**Tantalum in neon: what if the metal is still warmer than the gas?**

Dear colleague,

The mean free path you use for a thermalised sputtered atom,

$$\lambda_0=\frac{1}{n\pi(r_1+r_2)^2\sqrt{1+m/M}},$$

assumes that the metal and the gas share one temperature. Here $m$ and $r_1$ are the mass and radius of the metal atom, $M$ and $r_2$ those of the gas atom, and $n$ is the gas density. I keep the gas at $T$ and give the metal its own temperature $T_1$.

**Where the assumption enters**

The premises are hard spheres, a uniform ideal gas, metal so dilute that metal–metal collisions are left out, and independent Maxwellian velocities without drift. I define the mean free path as mean speed divided by mean collision rate:

$$\lambda=\frac{\langle v\rangle}{n\sigma\langle g\rangle},\qquad \sigma=\pi(r_1+r_2)^2,$$

where $v$ is the speed of the metal atom and $g$ its speed relative to a gas atom.

Each component of the metal velocity has variance $kT_1/m$, and each component of the gas velocity has variance $kT/M$. The variances add in the relative velocity. A three-dimensional isotropic Gaussian with variance $s$ per component has mean speed $\sqrt{8s/\pi}$, so

$$\langle v\rangle=\sqrt{\frac{8kT_1}{\pi m}},\qquad \langle g\rangle=\sqrt{\frac{8}{\pi}\left(\frac{kT_1}{m}+\frac{kT}{M}\right)}.$$

Their ratio gives

$$\lambda(T_1)=\frac{1}{n\sigma\sqrt{1+\dfrac{m}{M}\dfrac{T}{T_1}}}.$$

The assumption enters here: setting $T_1=T$ cancels the temperatures under the root and returns $\lambda_0$. In the opposite limit, $T_1/T\to\infty$, the metal is much faster than the gas and the root tends to 1.

**The first correction**

Write $T_1=T(1+\delta)$ with $|\delta|\ll1$, holding $n$ and $T$ fixed. To first order, $\langle v\rangle$ grows by the fraction $\delta/2$. The metal supplies the share $M/(m+M)$ of the relative-velocity variance, so $\langle g\rangle$ grows by $\tfrac{\delta}{2}\,M/(m+M)$. Subtracting the two fractions gives

$$\frac{\lambda(T_1)}{\lambda_0}=1+\frac{\delta}{2}\,\frac{m}{m+M}+O(\delta^2).$$

Warmer metal therefore has a longer mean free path.

**Your case**

For Ta in Ne at 5 Pa and 300 K, I take assumed hard-sphere radii of 0.2 nm for Ta and 0.13 nm for Ne. The masses are 180.95 amu and 20.18 amu. With $n=p/(kT)$, this model gives $\lambda_0=$ 0.767 mm.

Now let the Ta have an assumed temperature of 330 K, so that $\delta=$ 0.100. The results are:

| Quantity | Value |
|---|---|
| First-order increase in $\lambda$ | 4.50 % |
| Increase from the full formula | 4.36 % |
| $\lambda(T_1)$ from the full formula | 0.800 mm |

The radii cancel from the relative increase, which depends on the mass ratio and the two temperatures.

The Ta temperature $T_1$ is varied in the plot, which shows $\lambda(T_1)/\lambda_0$ from the full formula and to first order, with the neon held at 300 K and 5 Pa. The two curves start together at $T_1=T$, and the first-order line then climbs steadily further above the full formula. At $T_1=2T$ it predicts an increase of 45.0 %, where the full formula gives 34.8 %.

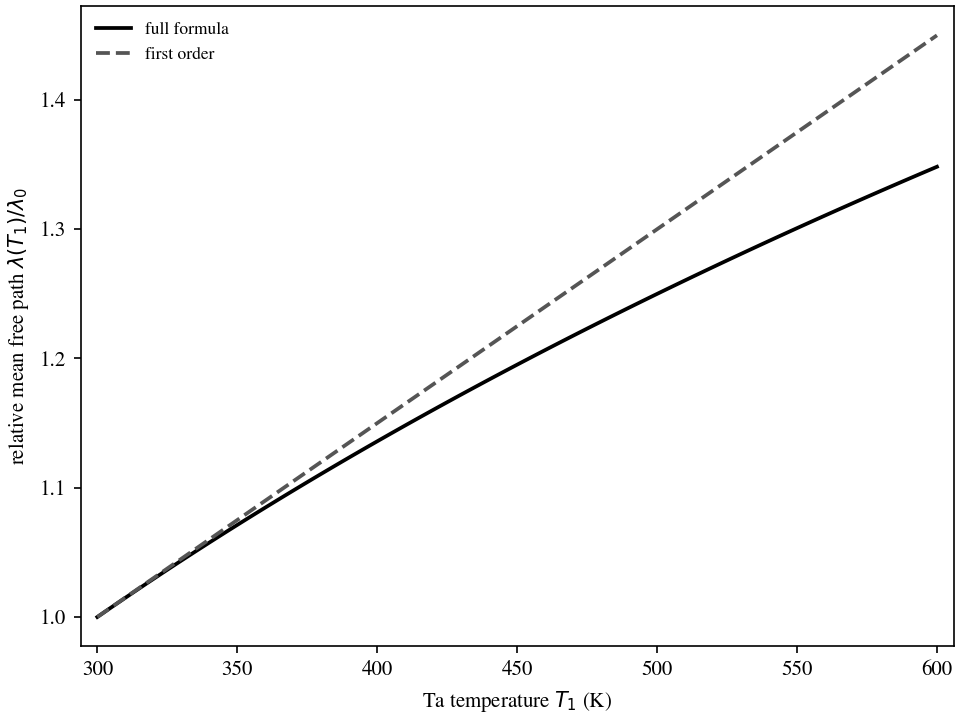

You can also turn the correction round. To first order, a fractional shift $\varepsilon$ in $\lambda$ corresponds to a temperature excess

$$T_1-T=2\varepsilon T\left(1+\frac{M}{m}\right).$$

For a shift of 1 %, that is 6.67 K in your chamber. If you want $\lambda_0$ to hold to that tolerance within this model, the Ta must be no further above the neon temperature than this.